# Why does pure water become rich in protons inside a silica nanotrench?

> I am modelling the rinse of a pore-like slit, 3 nm wide, in an annealed deposited oxide. The rinse is pure water, with no added acid, base or salt. The silanols on the walls can release protons, so the water in the slit should hold more protons than the bulk rinse does. I was given
>
> $$h=\frac{-K_a+\sqrt{K_a^2+8GK_a/w}}{2}$$
>
> for the proton concentration inside. Where does the 8 come from, why does the bulk concentration not appear, and can the formula be obtained in a way that does not start from the law of mass action?

## Conventions and the short answer

The slit has two parallel walls a distance $w$ apart. Each wall carries $G$ moles of silanol per unit of its own area. A silanol can lose one proton:

$$\mathrm{SiOH}\rightleftharpoons \mathrm{SiO^-}+\mathrm{H^+}.$$

Here $\mathrm{H^+}$ stands for the hydrated proton, and $h$ is its molar concentration in the slit. The solution is treated as ideal, so concentrations replace activities. The fraction of silanols that have lost their proton is $\theta$. The intrinsic acidity constant $K_a$ is a concentration, defined through the protons right at the wall:

$$K_a=\frac{\theta\,h_\text{wall}}{1-\theta}.$$

"Flat potential" means that the electric potential is the same everywhere across the gap. It may still differ from the potential of the bulk water. Protons are then spread evenly across the gap, and $h_\text{wall}=h$.

The 8 is the 4 of the quadratic formula times the 2 walls. The bulk concentration drops out because the protons in the slit must balance the charge of the walls, and the walls set their charge by the local value of $h$. The first derivation below uses chemical equilibrium and charge balance. The second counts the microscopic states of a closed slit.

## Derivation 1: equilibrium with the bulk and charge balance

**Ions in the water.** Let the slit be open to pure bulk water with proton concentration $h_b$. Bulk water is neutral, so its hydroxide concentration is also $h_b$. Let $\psi$ be the potential in the slit minus that in the bulk. At equilibrium the electrochemical potential of the proton is the same in both places:

$$RT\ln h+F\psi=RT\ln h_b .$$

This gives $h=h_b\,e^{-F\psi/RT}$. Hydroxide has the opposite charge, so its concentration in the slit is $h_b\,e^{+F\psi/RT}=h_b^2/h$.

**Charge on the walls.** With $h_\text{wall}=h$, the definition of $K_a$ gives

$$\theta=\frac{K_a}{K_a+h}.$$

Over a wall area $A$, the two facing walls carry $2AG\theta$ moles of negative charge.

**Charge balance.** The water between these walls has volume $Aw$. The slit as a whole is neutral, so

$$w\left(h-\frac{h_b^2}{h}\right)=\frac{2GK_a}{K_a+h}. \tag{1}$$

**Silanol protons as the counterions.** If $h\gg h_b$, the hydroxide term $h_b^2/h$ is small beside $h$. Dropping it means that each proton in the slit has one charged silanol as its partner:

$$wh=\frac{2GK_a}{K_a+h}.$$

Multiplying by $(K_a+h)/w$ gives

$$h^2+K_ah-\frac{2GK_a}{w}=0. \tag{2}$$

The product of the two roots is $-2GK_a/w$, which is negative. One root is therefore positive and the other negative. A concentration is positive, so

$$\boxed{h=\frac{-K_a+\sqrt{K_a^2+8GK_a/w}}{2}}$$

**Where the bulk went.** The value of $h_b$ has left the expression for $h$, but it remains in the potential:

$$\psi=-\frac{RT}{F}\ln\frac{h}{h_b}.$$

A slit with $h>h_b$ is at a negative potential relative to the bulk. The protons in it are more concentrated, while their electrochemical potential equals the bulk value. "Self-acidification" here refers to the concentration.

## Derivation 2: counting the states of a closed slit

This route has no bulk water, no potential $\psi$ and no law of mass action for the slit. It takes a closed, neutral slit of wall area $A$ and volume $V=Aw$. The slit contains

$$M=2N_AGA$$

silanol sites. At the start every site holds its proton. A state with $N$ free protons then has $N$ charged sites, and it is neutral without further conditions.

**Meaning of the acidity constant for one site.** Let a proton bound to a site contribute a factor $z$ to the partition function. Let a free proton contribute $qV$, where $q$ includes its hydration. In an ideal solution with number density $c$, the chemical potential $\mu$ of the free protons obeys $e^{\mu/k_BT}=c/q$. A single site in contact with that solution has weight 1 when empty and weight $zc/q$ when occupied. Hence

$$\frac{\text{probability empty}}{\text{probability occupied}}=\frac{q/z}{c}.$$

By definition of the acidity constant this ratio is $N_AK_a/c$. Therefore $q/z=N_AK_a$.

**Partition function of the slit.** There are $\binom{M}{N}$ ways to choose which sites are empty. The $M-N$ bound protons contribute $z^{M-N}$, and the $N$ identical free protons contribute $(qV)^N/N!$. The potential is flat, so no further energy depends on where the free protons are or on how many there are. Taking out the constant factor $z^M$ leaves

$$Z(x)=\sum_{N=0}^{M}\binom{M}{N}\frac{x^N}{N!},\qquad x=\frac{qV}{z}=N_AK_aV. \tag{3}$$

This sum is the Laguerre polynomial $L_M(-x)$.

**An identity for the second moment.** Call the terms of the sum $Z_N$. From the factorials,

$$N^2Z_N=x\,(M-N+1)\,Z_{N-1}.$$

Sum over $N$ from 1 to $M$ and divide by $Z$. With angle brackets for averages and $n=\langle N\rangle$,

$$\langle N^2\rangle=x\,(M-n). \tag{4}$$

No approximation has been made in going from (3) to (4). With the variance $v=\langle N^2\rangle-n^2$ it reads

$$n^2+v+xn=xM. \tag{5}$$

**A bound on the fluctuations.** The Laguerre polynomials are orthogonal on the positive half-line with weight $e^{-t}$. By the theorem on zeros of orthogonal polynomials, $L_M(t)$ has $M$ distinct positive zeros $t_j$. Since $Z(0)=1$,

$$Z(x)=\prod_{j=1}^{M}\left(1+\frac{x}{t_j}\right).$$

The mean follows from $n=x\,d\ln Z/dx$, and the variance from $v=x\,dn/dx$. With $p_j=x/(x+t_j)$, a number between 0 and 1,

$$n=\sum_jp_j,\qquad v=\sum_jp_j(1-p_j).$$

Each term of $v$ is positive and smaller than the matching term of $n$. So $0<v<n$.

**The large-slit limit.** Let $n_+$ be the positive root of

$$n_+^2+xn_+=xM. \tag{6}$$

Subtracting (5) from (6) gives

$$(n_+-n)(n_++n+x)=v .$$

The right side is positive, so $n<n_+$. Using $v<n$ and then $n<n_+$,

$$0<\frac{n_+-n}{n_+}<\frac{n}{n_+\,(n_++n+x)}<\frac{1}{2n_+}. \tag{7}$$

Now enlarge $A$ at fixed $w$, $G$ and $K_a$. Both $x$ and $M$ grow in proportion to $A$, so by (6) $n_+$ does too. The bound in (7) tends to zero, and the mean number of free protons approaches $n_+$ in relative terms.

**Back to concentrations.** Put $n_+=N_AhAw$, $x=N_AK_aAw$ and $M=2N_AGA$ into (6), and divide by $(N_AAw)^2$:

$$h^2+K_ah=\frac{2GK_a}{w}.$$

Its positive root is

$$\boxed{h=\frac{-K_a+\sqrt{K_a^2+8GK_a/w}}{2}}$$

The factor 2 for the walls entered through the number of sites $M$. The square of $h$ came from the counting: one factor of $N$ from the choice of empty sites, and one from the identity of the free protons.

## Numbers for the slit

Take the slit of width 3 nm at 298 K. The oxide is represented by a model with two assumed parameters: 1 silanol per nm² of wall, and $K_a$ = 3 × 10⁻⁴ mol/m³. The proton concentration of the bulk water is assumed to be 10⁻⁴ mol/m³. One mol/m³ is one mmol/L.

| Quantity in the model | Value |
|---|---|
| Silanols per wall area, $G$ | 1.66 × 10⁻⁶ mol/m² |
| All silanol protons spread over the gap, $2G/w$ | 1110 mol/m³ |
| Proton concentration in the slit, $h$ | 0.576 mol/m³ |
| Ratio to the bulk, $h/h_b$ | 5760 |
| Dissociated fraction, $\theta=hw/2G$ | 5.20 × 10⁻⁴ |
| Potential relative to the bulk, $\psi$ | −222 mV |

On the scale $-\log_{10}[h/(1\ \text{mol/L})]$ the slit stands at 3.24 and the bulk at 7.00.

**How the width matters.** Differentiating (2) with respect to $w$ gives

$$\frac{d\ln h}{d\ln w}=-\frac{h+K_a}{2h+K_a}.$$

This slope lies between $-1$ and $-1/2$. It is near $-1/2$ when $h\gg K_a$, as in this model. Then $h\approx\sqrt{2GK_a/w}$, and a slit four times as wide has about half the proton concentration. For a width of 12 nm the full formula gives 0.288 mol/m³.

The reason is feedback. A narrower slit concentrates the released protons, and the higher concentration drives some of them back onto the walls. In the opposite case, $K_a\gg 2G/w$, nearly all silanols are dissociated. The feedback is then weak, $h$ approaches $2G/w$, and the slope approaches $-1$.

The model's proton concentration falls with width along a nearly straight line of slope $-1/2$, far below the limit $2G/w$, whereas the curve for a much larger acidity constant steepens and joins that limit in wide slits. Plotted on logarithmic axes is the boxed $h$ against $w$ for the model's $K_a$ = 3 × 10⁻⁴ mol/m³ and, for comparison, $K_a$ = 1000 mol/m³, both with 1 silanol per nm² of wall.

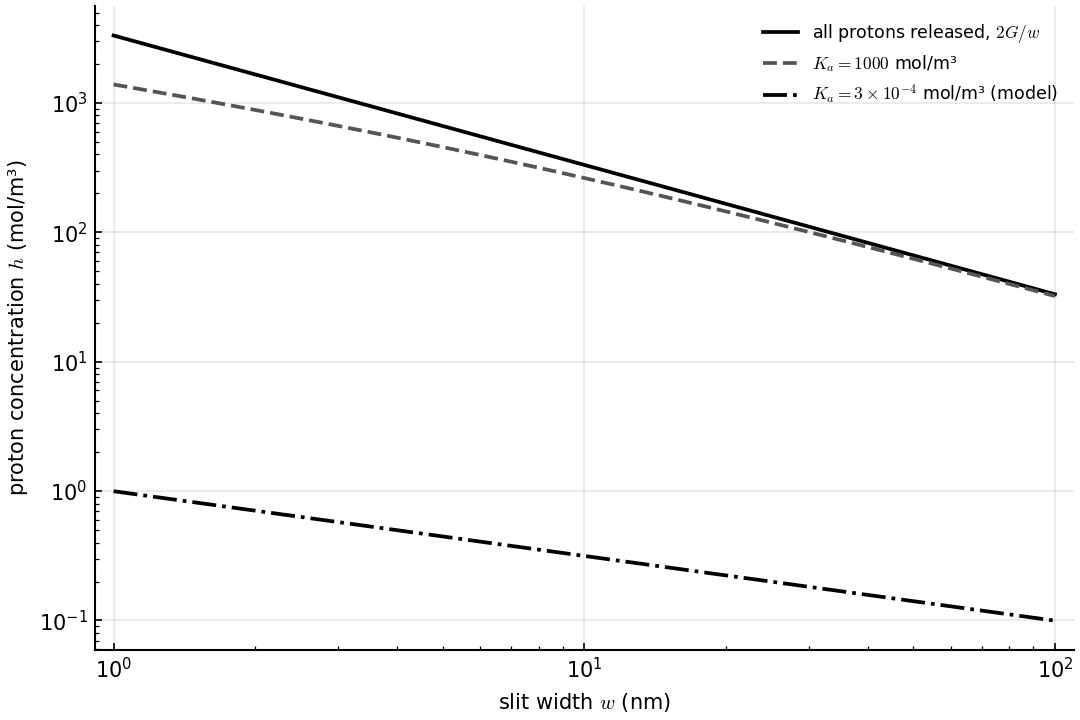

## What each route assumes

**Shared by both routes**

- The silanols are identical, each releases at most one proton, and each acts independently of its neighbours apart from the common proton concentration.
- The solution is ideal, and the same $K_a$ holds at every site.
- The walls are parallel, and the ends of the slit are left out.
- Protons from silanols are the counterions. Dissolved salt, acid and base are absent.
- The potential is flat across the gap.

**Derivation 1 in particular**

It assumes equilibrium between the slit and a bulk of pure water, and it drops hydroxide. The cost of dropping it can be bounded. Let $h_1$ be the positive solution of (1), with hydroxide kept, and $h$ the boxed result. Multiply (1) by $(K_a+h_1)/w$ and subtract (2):

$$h_1-h=\frac{h_b^2\,(h_1+K_a)}{h_1\,(h_1+h+K_a)}.$$

The right side is positive, so $h_1>h$. The quotient $(h_1+K_a)/(h_1+h+K_a)$ therefore lies between $1/2$ and 1, which gives

$$\frac12\left(\frac{h_b}{h_1}\right)^2<\frac{h_1-h}{h_1}<\left(\frac{h_b}{h_1}\right)^2.$$

The relative error is small if $h_1\gg h_b$, and it is not small otherwise. This is the sense in which the formula requires a proton concentration far above the bulk level. In the model slit, $(h_b/h)^2$ is 3.0 × 10⁻⁸.

**Derivation 2 in particular**

It assumes a closed slit that starts with all its silanols protonated, and it leaves out the self-ionisation of water from the start. It needs no bulk phase, and the boxed result is its large-area limit. By (7), the relative shortfall of a finite slit is below $1/(2n_+)$. For an assumed wall area of 10⁶ nm² on each side, the model has $n_+$ = 1040, and the bound is 0.048 percent.

**Testing the flat potential**

The shared premise of a flat potential can be tested within the model. Smear the wall charge evenly over each wall, let no field enter the oxide, and assume a relative permittivity of 80 for the water, so that $\varepsilon$ is this number times $\varepsilon_0$. Measure the position $y$ and the potential $\phi$ from the midplane, where the proton concentration is $h_m$. The Poisson and Boltzmann equations combine to

$$\phi''=-\frac{Fh_m}{\varepsilon}\,e^{-F\phi/RT}.$$

The symmetric solution is

$$\phi=\frac{RT}{F}\ln\cos^2(ky),\qquad k^2=\frac{F^2h_m}{2\varepsilon RT},$$

as two differentiations confirm. The local concentration is $h_m/\cos^2(ky)$. With $u=kw/2$, its value at the wall and its mean over the gap are

$$h_\text{wall}=\frac{h_m}{\cos^2u},\qquad \bar h=h_m\frac{\tan u}{u},\qquad h_m=\frac{8\varepsilon RT\,u^2}{F^2w^2}.$$

Charge balance now reads

$$\bar h=\frac{2G}{w}\,\frac{K_a}{K_a+h_\text{wall}},$$

which is one equation for $u$ between 0 and $\pi/2$. Its solution for the model slit is $u$ = 0.0586. The potential at the wall is then 0.0881 mV below that at the midplane, against a thermal voltage $RT/F$ of 25.7 mV. The mean concentration $\bar h$ is 0.11 percent below the boxed result. The sign follows from the profile: protons gather at the walls, $h_\text{wall}$ exceeds $\bar h$, and fewer silanols dissociate than in a flat potential.